Saturating alignment force of a rectangular solder terminal

Model and conventions

The lower pad is fixed to the board and occupies the rectangle 0 ≤ x ≤ w, 0 ≤ y ≤ l in the plane z = 0. The upper pad, which is the terminal of the package, is an equal rectangle in the plane z = h. It is shifted by d along x without rotation, so the shift is normal to the two edges of length l. Either of l and w may be the longer side. Liquid solder connects the pads. The results rest on four premises.

(A) The solder is incompressible and covers both pads completely. Its contact lines are pinned on the rims of the pads.

(B) The joint is straight-sided: its free surface is made of the straight segments that join each point of the lower rim to the corresponding point of the upper rim. This shape is imposed as a constraint, and the results are statements about this family of shapes.

(C) The temperature is constant, and the free surface has a uniform, constant tension γ, equal to its free energy per unit area.

(D) The board is horizontal and the shift changes quasi-statically. Kinetic energy and viscous forces are left out.

E(d) is the free energy of the joint, and a prime denotes the derivative with respect to d. The restoring force is defined as F = E′(d). The x component of the force that the joint exerts on the upper pad is then −F, so a positive F at positive d pulls the pad back toward d = 0.

Problem 1. Volume and height

Find the volume of the shifted joint. Show that a fixed amount of solder fixes the height, and decide which contributions to the energy depend on d.

Solution. By (B) the points of the joint are

r = (ξ + td, η, th), with 0 ≤ ξ ≤ w, 0 ≤ η ≤ l, 0 ≤ t ≤ 1.

The section at height z = th is the lower pad moved sideways by td. Its area is lw at each height, so

V = lwh

for any d. By (A) the volume is constant, and therefore h = V/(lw) does not change during the shift. Within this model the fixed height follows from the fixed amount of solder.

Because all sections have the same area, the centre of mass of the solder stays at z = h/2, while the upper pad stays at z = h. On a horizontal board gravity thus does no work during the shift. The two wetted areas remain lw each, so the energy of the solder–pad interfaces is constant too. What remains is the free surface, of area A(d):

E(d) = γA(d) + constant.

Problem 2. Area of the free surface

Find A(d) and the energy stored by a shift d.

Solution. The free surface consists of four flat faces. Two of them, ξ = 0 and ξ = w, stand on the edges of length l. Each is described by η and t, with the tangent vectors

∂r/∂η = (0, 1, 0) and ∂r/∂t = (d, 0, h).

Their cross product is (h, 0, −d), whose length is

s = √(h² + d²).

Integration over η and t gives the area ls for each face. These two faces are rectangles that have been tilted and stretched from the height h to the slant length s.

The other two faces, η = 0 and η = l, stand on the edges of length w. Their tangent vectors are (1, 0, 0) and (d, 0, h), with the cross product (0, −h, 0). Each has the area wh. These faces are parallelograms sheared within their own planes, and they keep their base and their height. Adding the four faces gives

A(d) = 2l√(h² + d²) + 2wh.

The energy stored by the shift is

ΔE = E(d) − E(0) = 2γl[√(h² + d²) − h].   (1)

It is even in d and positive for d ≠ 0, so the aligned position is the minimum of the energy.

Problem 3. The restoring force

Derive F from the energy. Check the result by resolving the surface tension along the rim of the upper pad.

Solution. Differentiating (1) gives

F = 2γl d/√(h² + d²).   (2)

For the check, let θ be the angle between a tilted face and the vertical, so that tan θ = d/h and sin θ = d/s. A face pulls on the rim with the force γ per unit length, directed within the face and at right angles to the rim.

Each tilted face pulls on an edge of length l along the unit vector −(d, 0, h)/s. The x component of this pull is −γl sin θ. The two faces lean the same way, so their contributions add. Each of the other two faces lies in a plane of constant y and meets the pad in an edge parallel to x. Its pull is along −z and has no x component. The pressure of the liquid acts normal to the pad and has no x component either. The total x component is −2γl sin θ, which means

F = 2γl sin θ,

in agreement with (2). At given h, the width w along the shift does not enter the force.

Problem 4. Linear range and saturation

Find the stiffness at small shifts and the least upper bound of the force. Determine where each of the two limiting laws holds within a fractional tolerance ε.

Solution. The slope of (2) is

F′(d) = 2γl h²/(h² + d²)^(3/2).   (3)

It is positive for each d, so the force rises monotonically. The slope at d = 0 is the stiffness

k = 2γl/h.   (4)

Since |d| < √(h² + d²), equation (2) gives |F| < 2γl at any finite shift, and F tends to 2γl as d/h grows without limit. The least upper bound, called the ceiling from here on, is

Fmax = 2γl.   (5)

The picture of Problem 3 shows the cause. Each tilted face pulls with the fixed magnitude γl, and a larger shift merely turns this pull closer to the horizontal. The stiffness depends on the height, and the ceiling does not.

Take d > 0, and write u = d/h and φ(v) = (1 + v)^(−1/2). Equation (2) then has two equivalent forms:

F/(kd) = φ(u²) and F/Fmax = φ(1/u²).

For v > 0 the function φ is less than 1. Its second derivative is positive, so it lies above its tangent at v = 0, which is 1 − v/2. Hence

0 < 1 − F/(kd) < u²/2 and 0 < 1 − F/Fmax < 1/(2u²).

The first pair of inequalities shows that F ≈ kd for d ≪ h, and the second that F ≈ Fmax for d ≫ h. The lines F = kd and F = Fmax cross at d = h, where the force itself is Fmax/√2. Some values follow.

u = 1/4:  F/(kd) = 0.970,  F/Fmax = 0.243
u = 1/2:  F/(kd) = 0.894,  F/Fmax = 0.447
u = 1:  F/(kd) = 0.707,  F/Fmax = 0.707
u = 2:  F/(kd) = 0.447,  F/Fmax = 0.894
u = 4:  F/(kd) = 0.243,  F/Fmax = 0.970

Solving φ(u²) = 1 − ε gives

u₁ = √[1/(1 − ε)² − 1].

The force is within the fraction ε of kd for u ≤ u₁, and within the fraction ε of Fmax for u ≥ 1/u₁. For ε = 0.05 these conditions are d ≤ 0.329 h and d ≥ 3.04 h.

The stored energy is the integral of F from 0 to d. Because F < kd along the way, ΔE is less than the value kd²/2 of a linear spring with the same stiffness.

The plot below shows F/Fmax against u = d/h, a curve that is the same for all γ, l and h, together with the limiting laws F = kd for d ≤ h and F = Fmax for d ≥ h. The force stays below both laws and falls furthest short of them at d = h, where they meet and it reaches only 0.707 of the ceiling. Between the marked values u₁ = 0.329 and 1/u₁ = 3.04, neither law holds within the tolerance ε = 0.05.

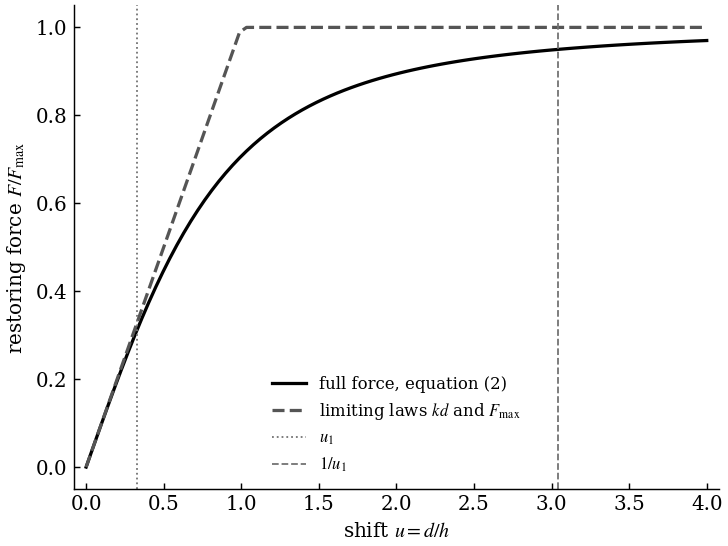

Problem 5. A steady sideways load

A constant force P ≥ 0 pushes the upper pad along +x. Find the equilibrium shift and the condition for it to exist.

Solution. The potential of joint and load together is G(d) = E(d) − Pd, with G′ = F − P. By (3), G″ = F′ is positive, so G has at most one stationary point, and such a point is a stable minimum.

Write f = P/Fmax. The condition F = P reads u/√(1 + u²) = f. Squaring gives u²(1 − f²) = f², and u has the sign of f. For f < 1 the equilibrium shift is therefore

d = h f/√(1 − f²).   (6)

The linear law would give P/k = hf, which is smaller by the factor √(1 − f²). The shift (6) grows without limit as f approaches 1. For P ≥ Fmax, G′ is negative at each finite d, and no equilibrium exists: the joint cannot hold such a load.

Problem 6. Alignment against a resistance

Suppose that a resistance with a fixed threshold R > 0 opposes the motion. The pad stays at rest while |F| ≤ R, and otherwise it moves quasi-statically toward d = 0. It is placed at d₀ > 0. Where does it stop?

Solution. Take first R < Fmax. The force equals R at the shift given by (6) with f = R/Fmax:

d_R = hR/√(Fmax² − R²).   (7)

Since F rises monotonically, F > R for d > d_R, and F ≤ R for 0 ≤ d ≤ d_R. A pad placed beyond d_R moves back and stops at d_R. A pad placed within d_R does not move. The final offset is the smaller of d₀ and d_R.

If R ≥ Fmax, then F < R at each finite shift, and the pad stays at d₀ however large d₀ is. Thus Fmax > R is a necessary condition for self-alignment. This condition does not contain h. When it is met, the residual offset d_R is proportional to h.

Problem 7. Shifts in two directions, and a whole package

(a) Find the force for a shift a along x combined with a shift b along y.

(b) A rigid square package has n equal terminals on each of its four sides, N = 4n in all, and no other contact with the board. The edges of length l of each terminal are perpendicular to the side on which it sits. All joints have the height h, all are aligned at d = 0, and each stays attached to its own pair of pads. Find the force for a translation d parallel to one side.

Solution. (a) The tangent vector ∂r/∂t becomes (a, b, h). Its cross products with (0, 1, 0) and (1, 0, 0) are (h, 0, −a) and (0, −h, b), taking the edge vector as the first factor. The sections still have the area lw, so h is unchanged, and

E = 2γl√(h² + a²) + 2γw√(h² + b²) + constant.

The restoring components are

∂E/∂a = 2γl a/√(h² + a²) and ∂E/∂b = 2γw b/√(h² + b²).

Each is independent of the shift in the other direction. Each has the form (2), with the length of the edges normal to that component.

(b) Let the translation be along x. The 2n terminals on the sides parallel to x have their edges of length l normal to the shift. The 2n terminals on the other two sides have their edges of length w normal to it. The energies add, and so do the forces:

F_pkg = (2n·2γl + 2n·2γw) d/√(h² + d²) = Nγ(l + w) d/√(h² + d²).   (8)

The package has the ceiling F_pkg,max = Nγ(l + w) and the stiffness K = Nγ(l + w)/h. The dependence on d/h is that of a single joint, so (6) and (7) apply with F_pkg,max in place of Fmax.

Problem 8. One Sn-Ag-Cu joint under a leadless package terminal

Model the molten Sn-Ag-Cu joint by premises (A) to (D), with the assumed parameters γ = 0.5 N/m, l = 0.6 mm, w = 0.25 mm and h = 50 µm. The numerical results here and in Problem 9 belong to this model joint. The terminal is placed d₀ = 100 µm out of register. Find the stiffness, the ceiling and the force for a shift normal to the long edges, and then for a shift normal to the short edges.

Solution. The joint holds V = lwh = 0.00750 mm³ of solder. For a shift normal to the long edges, (4) and (5) give

k = 12 N/m and Fmax = 0.600 mN.

With the tolerance ε = 0.05 of Problem 4, the linear law holds up to d = 16.4 µm, and the force is within that tolerance of its ceiling from d = 152 µm on. The placement offset lies between these two values, so we use the full expression (2):

F = 0.537 mN.

This is the fraction 0.894 of the ceiling. The linear law would give kd₀ = 1.20 mN, which is too large by the factor 2.24 and lies above the ceiling. The stored energy (1) is 37.1 nJ, compared with kd₀²/2 = 60 nJ for the linear spring.

For a shift normal to the short edges, w takes the place of l. The stiffness is 5 N/m, the ceiling is 0.250 mN, and the force at d₀ is 0.224 mN. All three are smaller than before by the factor l/w = 2.40.

Problem 9. Self-alignment of the leadless package

Assume a package as in Problem 7, with n = 8 joints of Problem 8 on each side and an assumed mass m = 60 mg. Take g = 9.81 m/s².

(a) Find the ceiling, the stiffness and the force at the offset d₀.

(b) Find the shift produced by a sideways load equal to the weight of the package.

(c) Find the final offset for each of three assumed resistance thresholds, R = 3 mN, 10 mN and 15 mN, acting on the package as a whole.

(d) Repeat (c) with half the solder volume in each joint.

Solution. (a) With N = 32 terminals, equation (8) gives

F_pkg,max = 13.6 mN, K = 272 N/m and F_pkg(d₀) = 12.2 mN.

(b) The weight is mg = 0.589 mN, so the ceiling is 23.1 times the weight. With f = 0.0433, equation (6) gives a shift of 2.17 µm, which is inside the linear range found in Problem 8.

(c) For R = 3 mN the ratio R/F_pkg,max is 0.221. Equation (7) gives d_R = 11.3 µm. This is less than d₀, so the package moves back to that offset. The linear estimate R/K is 11.0 µm.

For R = 10 mN the ratio is 0.735. The package again moves, and it stops at d_R = 54.2 µm. The linear estimate, 36.8 µm, understates this residual offset.

For R = 15 mN the ratio is 1.10, which exceeds 1. The package stays at d₀ = 100 µm. The linear law would predict a return to 55.1 µm, because it assigns the joints a force that lies above their ceiling.

(d) By Problem 1, half the volume means half the height, h = 25 µm. The stiffness doubles to 544 N/m, and the ceiling remains 13.6 mN. By (7) the first two residual offsets are halved, to 5.65 µm and 27.1 µm. Against R = 15 mN the package still does not move. At the given γ and N, no choice of height changes that outcome: for the ceiling to exceed this resistance, the pad dimensions must satisfy l + w > R/(Nγ) = 0.938 mm, whereas the model terminal has l + w = 0.850 mm.